# Flamant line load and Hertz line contact

## 1. Premises and conventions

- Each body is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. Strains are small and there are no body forces.
- Plane strain: nothing depends on $y$, and $\varepsilon_{yy}=0$.
- A half-space fills $z>0$. Its surface is $z=0$, and $u_z>0$ points into the material.
- Polar coordinates are measured from the inward normal: $x=r\sin\theta$, $z=r\cos\theta$, with $-\pi/2\le\theta\le\pi/2$.
- Tensile stress is positive. The contact pressure $p$ is positive in compression.
- $P$ is a force per length along $y$. It pushes in the $+z$ direction.
- The plane-strain modulus of one body is $E'=E/(1-\nu^2)$. The symbol $E^*$ is reserved for a pair of bodies (section 4).

## 2. Stress under a line load

**Trial form.** The load $P$ acts on the line $x=z=0$, and the rest of the surface is free. The problem contains no length, so the stress is $P/r$ times a function of $\theta$. Try a purely radial field:

$$\sigma_{rr}=\frac{f(\theta)}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0 .$$

**Equilibrium.** The radial equation reads

$$\frac{\partial\sigma_{rr}}{\partial r}+\frac1r\frac{\partial\sigma_{r\theta}}{\partial\theta}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}=-\frac{f}{r^2}+\frac{f}{r^2}=0 .$$

The $\theta$ equation contains only $\sigma_{r\theta}$ and $\partial_\theta\sigma_{\theta\theta}$, so it also holds.

**Compatibility.** For an isotropic body in plane strain without body forces, $\nabla^2(\sigma_{rr}+\sigma_{\theta\theta})=0$. This gives

$$\frac{f+f''}{r^3}=0\quad\Rightarrow\quad f=A\cos\theta+B\sin\theta .$$

**Boundary.** The tractions on $\theta=\pm\pi/2$ are $\sigma_{\theta\theta}$ and $\sigma_{r\theta}$. Both vanish.

**Force balance.** Cut out the half-disc of radius $r$. The arc tractions and the load must sum to zero:

$$z:\ \int_{-\pi/2}^{\pi/2}\sigma_{rr}\cos\theta\,r\,d\theta+P=\frac{\pi A}{2}+P=0,\qquad x:\ \frac{\pi B}{2}=0 .$$

Hence

$$\boxed{\sigma_{rr}=-\frac{2P\cos\theta}{\pi r}}$$

**The load is concentrated.** The Cartesian components are

$$\sigma_{zz}=-\frac{2P}{\pi}\frac{z^3}{r^4},\qquad \sigma_{xx}=-\frac{2P}{\pi}\frac{x^2z}{r^4},\qquad \sigma_{xz}=-\frac{2P}{\pi}\frac{xz^2}{r^4}.$$

On a plane of fixed $z$, $-\sigma_{zz}$ has the form $g(x/z)/z$ with integral $P$ over $x$. As $z\to0$ it tends to $P\,\delta(x)$. The shear $\sigma_{xz}$ has the same scaling but is odd in $x$, so it tends to zero as a distribution. The field therefore belongs to a normal line load $P$.

## 3. Displacement under a line load

**Hooke's law.** From $\varepsilon_{yy}=0$ and $\sigma_{\theta\theta}=0$ follows $\sigma_{yy}=\nu\sigma_{rr}$. Then

$$\varepsilon_{rr}=\frac{\sigma_{rr}}{E'},\qquad \varepsilon_{\theta\theta}=-\frac{\nu(1+\nu)}{E}\sigma_{rr}=-\frac{\nu'\sigma_{rr}}{E'},\qquad \varepsilon_{r\theta}=0,$$

with $\nu'=\nu/(1-\nu)$. Write $K=2P/(\pi E')$.

**Radial strain.** Integrate $\partial u_r/\partial r=-K\cos\theta/r$, with an arbitrary reference length $r_0$:

$$u_r=-K\cos\theta\,\ln\frac{r}{r_0}+g(\theta).$$

**Hoop strain.** Insert this in $(u_r+\partial_\theta u_\theta)/r=\nu'K\cos\theta/r$ and integrate over $\theta$:

$$u_\theta=K\sin\theta\left(\ln\frac{r}{r_0}+\nu'\right)-G(\theta)+h(r),\qquad G'=g .$$

**Shear strain.** The condition $\frac1r\partial_\theta u_r+\partial_r u_\theta-\frac{u_\theta}{r}=0$, multiplied by $r$, becomes

$$\big[g'+G+K(1-\nu')\sin\theta\big]+\big[r h'-h\big]=0 .$$

The first bracket depends on $\theta$ alone and the second on $r$ alone. Each is therefore constant: the first equals $c$ and the second $-c$. The second gives $h=c+h_1r$, where $h_1$ is a rigid rotation. Differentiating the first gives

$$g''+g=-K(1-\nu')\cos\theta .$$

Its solution is $g=-\tfrac12K(1-\nu')\,\theta\sin\theta+c_1\cos\theta+c_2\sin\theta$. The last two terms are rigid translations along $z$ and $x$. Mirror symmetry in $x$ sets $c_2=h_1=0$, and $c_1$ is absorbed in $r_0$.

**Result.** Eliminate $G$ with the first bracket, $G=c-g'-K(1-\nu')\sin\theta$:

$$u_r=-K\cos\theta\ln\frac r{r_0}-\frac{K(1-\nu')}{2}\theta\sin\theta,$$

$$u_\theta=K\sin\theta\left[\ln\frac r{r_0}+\frac{1+\nu'}2\right]-\frac{K(1-\nu')}{2}\theta\cos\theta .$$

**Surface.** The unit vector $\mathbf e_\theta$ has $z$ component $-\sin\theta$, and $\mathbf e_r$ has $z$ component $\cos\theta$. At $\theta=\pm\pi/2$ this gives $u_z=\mp u_\theta$, so on both sides

$$\boxed{u_z(x,0)=-\frac{2P}{\pi E'}\ln|x|+\text{const}}$$

The number in the logarithm is $|x|/r_0$, and a change of $r_0$ changes the constant. The displacement has no finite limit at large $|x|$. The half-space problem thus fixes differences of $u_z$, not its absolute value.

## 4. Two cylinders: the contact equation

**Further premises.**

- Two cylinders of radii $R_1,R_2$ have parallel axes along $y$ and are pressed together by $P$ per length.
- The contact is frictionless and without adhesion.
- It is a strip $|x|<a$ with $a\ll R_1,R_2$. Near the strip each cylinder responds as a half-space.

**Undeformed gap.** To leading order in $x/R_i$, a circle departs from its tangent by $R_i-\sqrt{R_i^2-x^2}=x^2/(2R_i)$. The two departures add to

$$\frac{x^2}{2R},\qquad \frac1R=\frac1{R_1}+\frac1{R_2}.$$

**Deformed gap.** Let $u_1,u_2$ be the surface displacements, each into its own body, and let $\delta$ be the approach of the bodies. The gap is

$$w(x)=\frac{x^2}{2R}+u_1+u_2-\delta ,$$

and $w=0$ for $|x|<a$.

**Superposition.** The equations are linear, so the pressure is a set of line loads $p(s)\,ds$. Both bodies carry the same $p$. Define

$$\frac1{E^*}=\frac1{E_1'}+\frac1{E_2'} .$$

Then, for $|x|<a$,

$$-\frac{2}{\pi E^*}\int_{-a}^{a}p(s)\ln\frac{|x-s|}{r_0}\,ds=C-\frac{x^2}{2R},\qquad \int_{-a}^{a}p\,ds=P .$$

The constant $C$ collects $\delta$ and the free constants of the two bodies.

## 5. Solution for the pressure

**Angles.** Put $s=a\cos\varphi$ and $x=a\cos\psi$ with $0<\varphi,\psi<\pi$. Let $q(\varphi)=a\,p\sin\varphi$, so that $p\,ds$ becomes $q\,d\varphi$ with $\varphi$ running from $0$ to $\pi$. Take $q$ square-integrable and expand it as $q=\sum_{n\ge0}q_n\cos n\varphi$.

**Kernel.** The identity

$$2|\cos\psi-\cos\varphi|=|1-e^{i(\varphi+\psi)}|\,|1-e^{i(\varphi-\psi)}|$$

and the series $\ln|1-e^{i\alpha}|=-\sum_{n\ge1}\cos(n\alpha)/n$, for $\alpha$ not a multiple of $2\pi$, give

$$\ln|x-s|=\ln\frac a2-\sum_{n\ge1}\frac2n\cos n\varphi\cos n\psi .$$

**Integration.** As a function of $\varphi$ the logarithm is square-integrable, so Parseval's theorem allows integration term by term. With $\int_0^\pi\cos^2n\varphi\,d\varphi=\pi/2$ for $n\ge1$, the left side of the contact equation is

$$-\frac{2P}{\pi E^*}\ln\frac{a}{2r_0}+\frac2{E^*}\sum_{n\ge1}\frac{q_n}{n}\cos n\psi .$$

The right side is $C-\dfrac{a^2}{4R}(1+\cos2\psi)$.

**Coefficients.** Comparing cosines leaves, for $n\ge1$, only $n=2$:

$$q_2=-\frac{E^*a^2}{4R}.$$

The total load gives $\pi q_0=P$. With $Q=\dfrac P\pi-\dfrac{E^*a^2}{4R}$ the pressure is

$$p(s)=\frac{Q}{\sqrt{a^2-s^2}}+\frac{E^*}{2R}\sqrt{a^2-s^2}.$$

So far $a$ is free. The edge of the contact determines it.

**Gap outside.** For $x>a$ use the standard integral

$$\int_{-a}^a\frac{ds}{(x-s)\sqrt{a^2-s^2}}=\int_0^\pi\frac{d\varphi}{x-a\cos\varphi}=\frac{\pi}{\sqrt{x^2-a^2}} .$$

Since $(a^2-s^2)/(x-s)=x+s-(x^2-a^2)/(x-s)$, it follows that

$$\int_{-a}^a\frac{\sqrt{a^2-s^2}}{x-s}\,ds=\pi\left(x-\sqrt{x^2-a^2}\right).$$

The slope of the gap is then

$$w'(x)=\frac xR-\frac2{\pi E^*}\int_{-a}^{a}\frac{p(s)}{x-s}ds=\frac{\sqrt{x^2-a^2}}R-\frac{2Q}{E^*\sqrt{x^2-a^2}} .$$

**Edge condition.**

- $Q<0$: $p\to-\infty$ at the edges. This is tension, which a contact without adhesion cannot carry.
- $Q>0$: $w$ starts from zero at $x=a$ with slope $-\infty$. The bodies would overlap.
- $Q=0$: $p\ge0$ inside and $w'>0$ outside. Both requirements are met; the side $x<-a$ follows by symmetry.

Therefore $Q=0$, and

$$\boxed{a^2=\frac{4PR}{\pi E^*},\qquad p(x)=p_0\sqrt{1-\frac{x^2}{a^2}},\qquad p_0=\frac{2P}{\pi a}}$$

Equivalent forms are $p_0=E^*a/(2R)=\sqrt{PE^*/(\pi R)}$. Fourfold load doubles both $a$ and $p_0$.

## 6. Shear stress below the contact

**Superposition on the axis.** At $x=0$ and depth $z$, add the line-load stresses of section 2. The contributions to $\sigma_{xz}$ cancel in pairs $\pm s$, so $\sigma_{xx}$ and $\sigma_{zz}$ are principal stresses. Their difference is

$$\sigma_{xx}-\sigma_{zz}=\frac{2z}{\pi}\int_{-a}^{a}p(s)\frac{z^2-s^2}{(s^2+z^2)^2}ds=-\frac{2zp_0}{\pi a}\frac{d}{dz}\left[z\int_{-a}^{a}\frac{\sqrt{a^2-s^2}}{s^2+z^2}ds\right].$$

**Integral.** Write $(a^2-s^2)/(s^2+z^2)=-1+(a^2+z^2)/(s^2+z^2)$ and use

$$\int_0^\pi\frac{d\varphi}{z^2+a^2\cos^2\varphi}=\frac{\pi}{z\sqrt{a^2+z^2}} .$$

The square bracket equals $\pi(\sqrt{a^2+z^2}-z)$. The in-plane maximum shear stress at depth $z$ is half the principal difference:

$$\tau(z)=\frac{p_0z}{a}\left(1-\frac{z}{\sqrt{a^2+z^2}}\right).$$

**Maximum.** $\tau$ vanishes at $z=0$ and for $z\to\infty$, and is positive between. With $t=z^2/a^2$, $d\tau/dz=0$ reads $(1+t)^{3/2}=\sqrt t\,(2+t)$. Both sides are positive. Squaring leaves

$$t^2+t-1=0,\qquad t=\frac{\sqrt5-1}2 .$$

From $1+t=1/t$ and $1-t=t^2$ follows

$$z_m=a\sqrt t,\qquad \tau_m=p_0\,t^{5/2}.$$

Numerically, $z_m/a=$ 0.786 and $\tau_m/p_0=$ 0.300. The largest in-plane shear on the axis lies below the surface.

The condition $d\tau/dz=0$ locates the peak of $\tau(z)/p_0$, plotted here against $z/a$ on the axis $x=0$; in these scaled variables no other parameter remains. The shear rises from zero at the surface to its maximum at the marked depth $z_m/a=$ 0.786, then falls off more slowly than it rose.

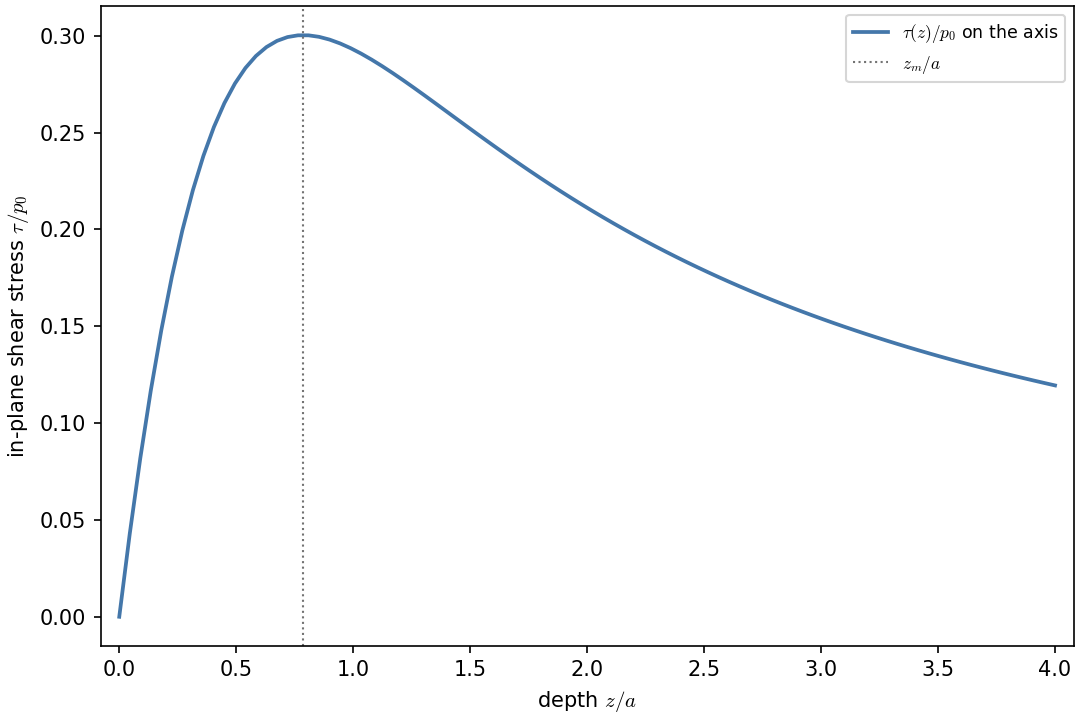

## 7. Illustration: two parallel aluminium cylinders

**Data.** Both radii are 10 mm, and the load is 5000 N/m. The room-temperature single-crystal constants compiled by Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa.

**Model.** The cylinders are assumed to be untextured polycrystals with grains much smaller than $a$, and to remain elastic. Their shear modulus is assumed to be the Hill mean of the Voigt (uniform strain) and Reuss (uniform stress) averages. With $C'=(C_{11}-C_{12})/2$,

$$B=\frac{C_{11}+2C_{12}}3,\quad G_V=\frac{2C'+3C_{44}}5,\quad \frac5{G_R}=\frac2{C'}+\frac3{C_{44}},\quad G=\frac{G_V+G_R}2 .$$

Here $B$ is the bulk modulus, which is the same in both averages for a cubic crystal. Isotropic elasticity then gives

$$E=\frac{9BG}{3B+G},\qquad \nu=\frac{3B-2G}{2(3B+G)} .$$

| Quantity | Value |
|---|---|
| $B$ | 75.9 GPa |
| $G_V$ | 26.3 GPa |
| $G_R$ | 26.0 GPa |
| $E$ | 70.4 GPa |
| $\nu$ | 0.345 |
| $E'=E/(1-\nu^2)$ | 79.9 GPa |

**Pair.** Equal cylinders have $R=R_1/2=$ 5.00 mm and $E^*=E'/2=$ 39.9 GPa.

**Contact.** The formulas of sections 5 and 6 give:

| Quantity | Value |
|---|---|
| half-width $a$ | 28.2 µm |
| peak pressure $p_0$ | 113 MPa |
| depth $z_m$ of largest axial shear | 22.2 µm |
| shear stress $\tau_m$ | 33.9 MPa |

The ratio $a/R_1=$ 0.00282 is below one hundredth, consistent with the premise $a\ll R_1,R_2$. In this model the two cylinders touch along a strip of full width $2a=$ 56.5 µm.